# Low-injection recombination at a negative-U centre: solution key

**Question.** A double donor in ZnO, modelling an oxygen vacancy, has the charge states $2+$, $+$ and $0$ with inverted levels. Find its low-injection lifetime, the limiting regimes and their crossovers, and evaluate them for a model centre.

## (a) Conventions and equilibrium

The centre holds $j=0,1,2$ electrons in the states $2+,+,0$, with occupation fractions $f_j$. Level $E_1$ belongs to the step $0\leftrightarrow1$ and $E_2$ to $1\leftrightarrow2$; state degeneracies are absorbed in these effective levels. Inversion means $E_1>E_2$, with $|U|=E_1-E_2$. Carriers are non-degenerate, and

$$n_i=N_c e^{-(E_c-E_i)/kT},\qquad p_i=n_{\rm in}^2/n_i,\qquad n_1/n_2=e^{|U|/kT},$$

where $n_{\rm in}$ is the intrinsic density. In equilibrium $f_1/f_0=n_0/n_1$ and $f_2/f_1=n_0/n_2$, so

$$f_1=\frac{1}{1+n_1/n_0+n_0/n_2}\le\frac{1}{1+2e^{|U|/2kT}}.$$

The bound follows from the inequality of arithmetic and geometric means. It is reached at $n_0=n^*=\sqrt{n_1n_2}$, where the Fermi level is $(E_1+E_2)/2$.

With $u=|U|/kT$, the bound is $\tfrac13(1-u/3+\dots)$ for $u\ll1$ and $\tfrac12e^{-u/2}(1-\tfrac12e^{-u/2}+\dots)$ for $u\gg1$.

## (b) Lifetime

Step $i$ has the electron and hole capture coefficients $c_{ni}$ and $c_{pi}$; emission follows from detailed balance. In steady state each step carries no net population flow:

$$\frac{f_1}{f_0}=\frac{c_{n1}n+c_{p1}p_1}{c_{n1}n_1+c_{p1}p},\qquad \frac{f_2}{f_1}=\frac{c_{n2}n+c_{p2}p_2}{c_{n2}n_2+c_{p2}p}.$$

The net electron capture rate is then

$$R=(np-n_{\rm in}^2)\left[\frac{N_t(f_0+f_1)}{\frac{n+n_1}{c_{p1}}+\frac{p+p_1}{c_{n1}}}+\frac{N_t(f_1+f_2)}{\frac{n+n_2}{c_{p2}}+\frac{p+p_2}{c_{n2}}}\right].$$

Let the defect density $N_t$ be so low that $\Delta n=\Delta p$. The conditions $\Delta n\ll n_0$ and $\Delta n\ll c_{ni}n_i/c_{pi}$ suffice to keep both population ratios at their equilibrium values to leading order. With $np-n_{\rm in}^2\simeq(n_0+p_0)\Delta n$ and $\tau=\Delta n/R$,

$$\boxed{\frac1\tau=\frac{w+(1-w)f_1}{\tau_1}+\frac{1-w+wf_1}{\tau_2}},\qquad w=\frac{1}{1+n_0^2/(n_1n_2)},$$

$$\tau_i=\frac{1}{N_t(n_0+p_0)}\left[\frac{n_0+n_i}{c_{pi}}+\frac{p_0+p_i}{c_{ni}}\right].$$

Here $f_0=w(1-f_1)$ and $f_2=(1-w)(1-f_1)$ were used. Inserting the equilibrium fractions gives the equivalent form

$$\frac1\tau=N_t(n_0+p_0)\left[\frac{f_1}{n_0/c_{p1}+p_1/c_{n1}}+\frac{f_2}{n_0/c_{p2}+p_2/c_{n2}}\right].$$

For $p_0\ll n_0$ and $p_i/c_{ni}\ll n_0/c_{pi}$ this becomes

$$1/\tau=N_t(c_{p1}f_1+c_{p2}f_2).$$

Hole capture by the occupied states then sets the lifetime. Parts (c) to (f) use this n-type limit.

## (c) Dimensional analysis

The seven quantities $\tau,N_t,n_0,n_1,n_2,c_{p1},c_{p2}$ contain two independent dimensions, volume and time, which leaves five groups. Since $1/\tau\propto N_t$, the group $N_t/n_0$ drops out. With

$$y=n_0/n^*,\qquad s=e^{-|U|/2kT},\qquad \rho=c_{p2}/c_{p1},$$

the reduced rate is

$$g=\frac{1}{N_tc_{p2}\tau}=\frac{y^2+sy/\rho}{1+sy+y^2}.$$

## (d) Regimes and crossovers

**Small $n_0$.** Expansion in $y$ gives

$$g=\frac s\rho\,y+\left(1-\frac{s^2}{\rho}\right)y^2+\dots$$

For $s^2\ll\rho$ the two terms are equal at $n_L=n_2/\rho$. If also $s\ll\rho$, the rate grows as $n_0$ for $n_0\ll n_L$ and as $n_0^2$ for $n_L\ll n_0\ll n^*$. The quadratic window spans the factor $n^*/n_L=\rho/s$, which grows as $e^{|U|/2kT}$.

**Large $n_0$.** Expansion in $1/y$ gives

$$g=1-\frac{s(1-1/\rho)}{y}-\frac{1-s^2+s^2/\rho}{y^2}+\dots$$

For $\rho>1$ and $s\ll1$ the two corrections are equal near $n_0=n_1\rho/(\rho-1)$. Below that density the $1/y^2$ term is the larger one.

**Switching point.** Setting $g=1/2$ gives $y^2+(2s/\rho-s)y-1=0$, hence for $s\ll1$ and $s\ll\rho$

$$y_{1/2}=1+s\left(\tfrac12-\tfrac1\rho\right)+\dots$$

The switch lies at the two-electron level $(E_1+E_2)/2$ to leading order, and there $g\simeq1-w=y^2/(1+y^2)$.

**Ratio of hole captures.** The sign of $dg/dy$ is that of $s/\rho+2y+(s-s/\rho)y^2$. For $\rho\ge1$ the rate therefore rises monotonically. For $\rho<1$ it has a maximum at

$$y_m=\frac{1+\sqrt{1+a(a-s)}}{a-s},\qquad a=s/\rho.$$

For $a\gg1$ this tends to $y_m=1$, with $g=(1+a)/(2+s)$ up to terms of order $1/a$. The leading part is $1/\tau=N_tc_{p1}/(1+2e^{|U|/2kT})$: the lifetime minimum is set by the largest population of the middle state.

## (e) Why the middle state stays in the weights

Replacing the weights by $w$ and $1-w$ removes $f_1[(1-w)/\tau_1+w/\tau_2]$ from the rate. For $s\to0$ at fixed $x=n_0/n_2$, one has $w\to1$, $f_1\to n_0/n_1$ and $1/\tau_2=N_tc_{p2}x/(1+x)$, while the full rate is $N_t(n_0/n_1)(c_{p1}+c_{p2}x)$. The lost share is

$$\frac{\rho x}{(1+x)(1+\rho x)}\le\frac{\rho}{(1+\sqrt\rho)^2},$$

with equality at $x=1/\sqrt\rho$. A small $f_1$ alone does not justify dropping it: in this limit $f_1\to0$, while the lost share stays finite.

## (f) Numbers for the model centre in ZnO

Compiled values are the electron mass 0.24 $m_e$ (Karazhanov 2005) and the gap 3.44 eV (Miglio 2020), both used at 300 K. The following are assumed:

- level depths $E_c-E_1=$ 0.1 eV and $E_c-E_2=$ 0.3 eV;
- hole capture $c_{p1}=$ 10⁻⁸ and $c_{p2}=$ 10⁻⁷ cm³/s;
- electron capture $c_{n1}=$ 10⁻⁷ and $c_{n2}=$ 10⁻⁷ cm³/s;
- a hole mass of 1 $m_e$.

With $N_c=2(m kT/2\pi\hbar^2)^{3/2}$, and the same form for holes:

| Quantity | Value |
|---|---|
| $N_c$ | 2.95 × 10¹⁸ cm⁻³ |
| $\lvert U\rvert/kT$ | 7.74 |
| largest $f_1$ | 0.0103 |
| $n_L$ (linear to quadratic) | 2.69 × 10¹² cm⁻³ |
| $n_2$ | 2.69 × 10¹³ cm⁻³ |
| $n^*$ (switching) | 1.29 × 10¹⁵ cm⁻³ |
| $n_1$ | 6.17 × 10¹⁶ cm⁻³ |

At the densities below, the largest value among $p_0/n_0$ and $p_ic_{pi}/(c_{ni}n_0)$ is 1.20 × 10⁻⁴⁴, so the n-type limit applies.

| $n_0$ (cm⁻³) | $f_1$ | $f_2$ | $1/(N_t\tau)$ (cm³/s) |
|---|---|---|---|
| 10¹² | 1.62 × 10⁻⁵ | 6.02 × 10⁻⁷ | 2.22 × 10⁻¹³ |
| 10¹⁴ | 0.00161 | 0.00598 | 6.14 × 10⁻¹⁰ |
| 10¹⁶ | 0.00264 | 0.981 | 9.81 × 10⁻⁸ |
| 10¹⁷ | 2.69 × 10⁻⁴ | 1.00 | 1.00 × 10⁻⁷ |

The first row lies below $n_L$, where the linear term is the larger one, the second in the quadratic window, and the last two above the switch. For an assumed $N_t=$ 10¹¹ cm⁻³, the third row gives $\tau=$ 0.102 ms.

Hole capture by the middle state, $c_{p1}f_1$, outweighs capture by the neutral state, $c_{p2}f_2$, below $n_L$, and the reverse holds above it. The two parts and their sum $1/(N_t\tau)$ are plotted against $n_0$ at 300 K, with the level depths 0.1 and 0.3 eV and the hole capture coefficients $c_{p1}=$ 10⁻⁸ and $c_{p2}=$ 10⁻⁷ cm³/s held fixed. The sum rises linearly, then quadratically, and levels off above $n^*$, where $c_{p1}f_1$ has its maximum.

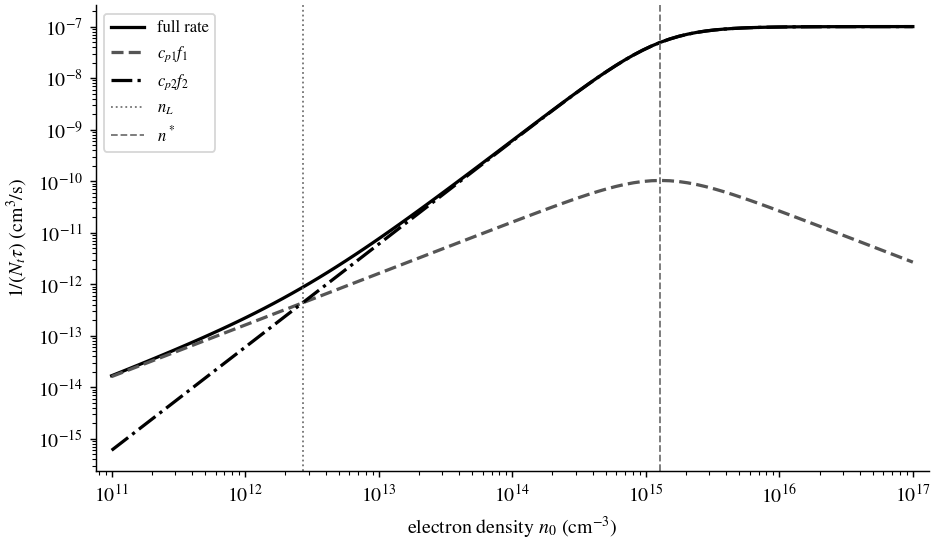

At $n_0=n_2/\sqrt\rho$, dropping $f_1$ from the weights would lose a share 0.577 of the rate, although $f_1$ is there 1.38 × 10⁻⁴.

**Temperature.** Let the effective depths and the mass be fixed, and put $\Delta=E_c-(E_1+E_2)/2$. Then

$$\frac{d\ln n^*}{d\ln T}=\frac32+\frac{\Delta}{kT}.$$

At fixed $n_0$ the condition $n^*(T^*)=n_0$ is solved by the principal Lambert function $W$:

$$T^*=\frac{2\Delta}{3k\,W(\xi)},\qquad \xi=\frac{2\Delta}{3kT}\left(\frac{N_c(T)}{n_0}\right)^{2/3}.$$

Since $N_c^{2/3}\propto T$, $\xi$ does not depend on the temperature at which it is evaluated. For $n_0=$ 10¹⁶ cm⁻³ the model switches at $T^*=$ 383 K: the neutral state outweighs the $2+$ state below $T^*$, and the reverse holds above it.